QUESTION: How do I programme the temperature of a dying CF₄ catalyst, and how long will it last?

I have a catalytic abatement bed that destroys CF₄ from chamber cleaning with steam, CF₄ + 2 H₂O → CO₂ + 4 HF. The catalyst loses activity, and I want to make up for the loss by raising the bed temperature, starting at 950 K and stopping at 1050 K. My model catalyst has assumed values throughout: activation energy of the reaction E = 150 kJ/mol, activation energy of the deactivation E_d = 240 kJ/mol, and a first-order deactivation constant k_d0 = 2.5 × 10⁻⁸ s⁻¹ at the starting temperature. What temperature programme keeps the destruction efficiency constant, and when does the bed reach its ceiling? I would like to see it derived in two different ways, so that I can trust the formula.

ANSWER

The result

Let a be the activity, with a = 1 at t = 0, and let m = E_d/E. Write T₀ for the starting temperature, T_max for the ceiling, k₀ = k(T₀) and k₁ = k(T_max). Then

  activity:  aᵐ = 1 − m k_d0 t

  temperature:  1/T = 1/T₀ + (R/E_d) ln(1 − m k_d0 t)

  life:  t_life = [1 − (k₀/k₁)ᵐ] / (m k_d0)

Here k_d0 is the deactivation constant at T₀. It is not the Arrhenius pre-exponential factor.

The model

Let the rate of CF₄ destruction per mass of catalyst be k(T) a p, where p is the partial pressure of CF₄. Steam is in constant excess and its effect is contained in k. Both constants follow Arrhenius laws, written relative to T₀:

  k = k₀ exp[−(E/R)(1/T − 1/T₀)]

  k_d = k_d0 exp[−(E_d/R)(1/T − 1/T₀)]

with E > 0 and E_d > 0. The activity decays by first-order deactivation, da/dt = −k_d a.

Why does constant k a mean constant destruction? Take plug flow through a bed of mass W at uniform temperature, activity and total pressure P. Let CF₄ be so dilute that the total molar flow F is constant along the bed, and let the bed change slowly compared with the passage of the gas. With y the mole fraction of CF₄ and w the catalyst mass passed so far,

  F dy/dw = −k a P y,  so  y_out/y_in = exp(−k a P W/F).

At fixed P, W and F, the fraction that escapes depends on time through k a alone. The control rule is therefore

  k a = k₀,  or  k/k₀ = 1/a.

One more relation is needed. The exponent in k_d is m times the exponent in k, so

  k_d = k_d0 (k/k₀)ᵐ = k_d0 a⁻ᵐ.

Each loss of activity calls for a hotter bed, and the hotter bed loses activity faster. The two derivations below treat this feedback differently.

Derivation 1: a differential equation for the activity

Put the last relation into the deactivation law:

  da/dt = −k_d0 a⁻ᵐ a = −k_d0 a¹⁻ᵐ.

Now differentiate aᵐ by the chain rule:

  d(aᵐ)/dt = m aᵐ⁻¹ da/dt = −m k_d0 aᵐ⁻¹ a¹⁻ᵐ = −m k_d0.

The right side is a constant, so aᵐ falls linearly with time. Integrating from a = 1 at t = 0 gives

  aᵐ = 1 − m k_d0 t.

For the temperature, take the logarithm of k/k₀ = 1/a:

  −(E/R)(1/T − 1/T₀) = −ln a,  so  1/T = 1/T₀ + (R/E) ln a.

Since ln a = (1/m) ln(1 − m k_d0 t) and E m = E_d, this becomes

  1/T = 1/T₀ + (R/E_d) ln(1 − m k_d0 t).

The programme ends when T = T_max. The control rule then gives a = k₀/k₁. Inserting this activity into the linear law and solving for t yields

  t_life = [1 − (k₀/k₁)ᵐ] / (m k_d0).

Derivation 2: a staircase and a geometric series

This route solves no differential equation. It cuts the life into legs, bounds the duration of each leg, and adds the bounds.

Choose a whole number n and define

  r = (k₀/k₁)^(1/n),  with 0 < r < 1.

Mark the activities 1, r, r², …, rⁿ. The last mark is rⁿ = k₀/k₁, the activity at the end of life. Leg j, with j = 0, 1, …, n − 1, is the time τ_j during which the activity falls from rʲ to rʲ⁺¹.

On leg j the control rule keeps k_d = k_d0 a⁻ᵐ between two values:

  k_d0 r^(−mj) ≤ k_d ≤ k_d0 r^(−m(j+1)).

First-order decay means that the drop in ln a over a leg equals k_d accumulated over its duration. This drop is ln(1/r) on every leg. Dividing it by the largest and by the smallest k_d on the leg bounds the duration:

  r^(m(j+1)) ln(1/r)/k_d0 ≤ τ_j ≤ r^(mj) ln(1/r)/k_d0.

The upper bounds form a geometric series. Their sum is

  S_n = [ln(1/r)/k_d0] (1 + rᵐ + r²ᵐ + … + r^((n−1)m))
    = [ln(1/r)/k_d0] (1 − rⁿᵐ)/(1 − rᵐ).

Each lower bound is rᵐ times the matching upper bound, so

  rᵐ S_n ≤ t_life ≤ S_n.

Now refine the staircase. The factor 1 − rⁿᵐ = 1 − (k₀/k₁)ᵐ does not change with n. Set ε = ln(1/r) = ln(k₁/k₀)/n, which tends to zero as n grows. Then

  ln(1/r)/(1 − rᵐ) = ε/(1 − e^(−mε)) → 1/m,

because 1 − e^(−mε) = mε + terms of order ε². Also rᵐ = e^(−mε) → 1, so both bounds approach the same value:

  t_life = [1 − (k₀/k₁)ᵐ] / (m k_d0).

The same argument can stop at any activity a between k₀/k₁ and 1 in place of the final one. The time to reach it is t = (1 − aᵐ)/(m k_d0), which rearranges to aᵐ = 1 − m k_d0 t. The control rule k = k₀/a then fixes T through the Arrhenius law for k, and the programme is the one stated at the top.

Your numbers

These are results for your model catalyst, since they rest on its assumed parameters.

  m = E_d/E = 1.6
  k₁/k₀ = 6.10
  activity at the ceiling, k₀/k₁ = 0.164
  t_life = 2.36 × 10⁷ s = 273 days

The programme looks like this:

  fraction of life | t (days) | a | T (K)
  0 | 0 | 1 | 950
  1/4 | 68.3 | 0.845 | 958.5
  1/2 | 137 | 0.671 | 970.4
  3/4 | 205 | 0.463 | 990.2
  9/10 | 246 | 0.305 | 1013.3
  1 | 273 | 0.164 | 1050

The first half of the life uses 20.4 K of the ramp and the second half uses 79.6 K. A straight line from 950 K to 1050 K would therefore be the wrong programme.

Time t runs from the start to the end of the bed's life in the plot of the temperature programme and the straight line, with E = 150 kJ/mol, E_d = 240 kJ/mol and k_d0 = 2.5 × 10⁻⁸ s⁻¹ held fixed. Between its two ends the programme stays below the straight line, and it climbs most steeply just before the ceiling.

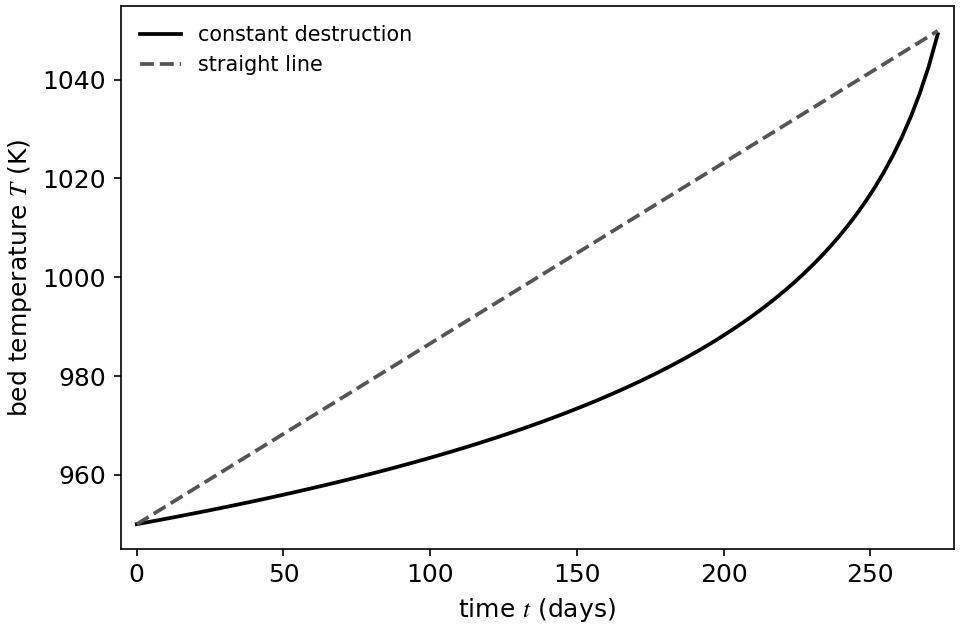

The ramp rate shows the same thing. Differentiating ln k + ln a = constant gives

  (E/(R T²)) dT/dt = k_d,  so  dT/dt = R T² k_d/E.

It starts at 0.108 K per day and ends at 2.38 K per day. As a numerical check, integrating dt = E dT/(R T² k_d) from T₀ to T_max gives 273 days, in agreement with the closed formula.

With n = 20 legs, the second derivation brackets the life between 254 and 294 days. Both ends describe stepped programmes that you could run:

• Hold each leg at the temperature that suits its starting activity. The steps last S_n in total, but k a sags to r k₀ = 0.914 k₀ at the end of each leg.

• Hold each leg at the temperature that suits its final activity. The steps last rᵐ S_n in total, and k a never drops below k₀. This is the choice if your destruction efficiency is a minimum requirement.

The second choice with n = 1 means running at 1050 K from the first day. The activity then reaches k₀/k₁ after ln(k₁/k₀)/k_d(T_max) = 46.4 days. The continuous ramp takes 273 days to reach the same activity, because it spends most of that time at lower temperatures.

Would a higher ceiling help? The bracket in the life formula is less than 1, so no ceiling can bring the life to 1/(m k_d0) = 289 days. In this model that limit lies about 16.0 days above the life with a ceiling of 1050 K.

What each route assumes

Both routes share the physical premises:

• Deactivation is first order in a, and k_d depends on temperature alone.
• k and k_d follow Arrhenius laws with constant E and E_d over the whole ramp.
• The bed has one temperature and one activity at any moment.
• The controller holds k a = k₀ at every moment, starting from a = 1.
• Pressure, flow, catalyst mass and steam excess stay fixed, and CF₄ is dilute. These premises turn constant k a into constant destruction efficiency.

Derivation 1 also assumes that a is a differentiable function of time, so that the chain rule applies to aᵐ. It uses the deactivation law at each instant.

Derivation 2 uses the deactivation law in its accumulated form: the drop in ln a over a leg is the time integral of k_d. It also needs k_d to rise as a falls, which holds because m > 0. This ordering tells which end of a leg supplies the upper bound and which the lower. The result then follows from the sum of a geometric series and one limit.

The two routes differ in how they get from k_d = k_d0 a⁻ᵐ to the activity law and the life. Their agreement checks that step. It does not test whether your catalyst obeys first-order deactivation.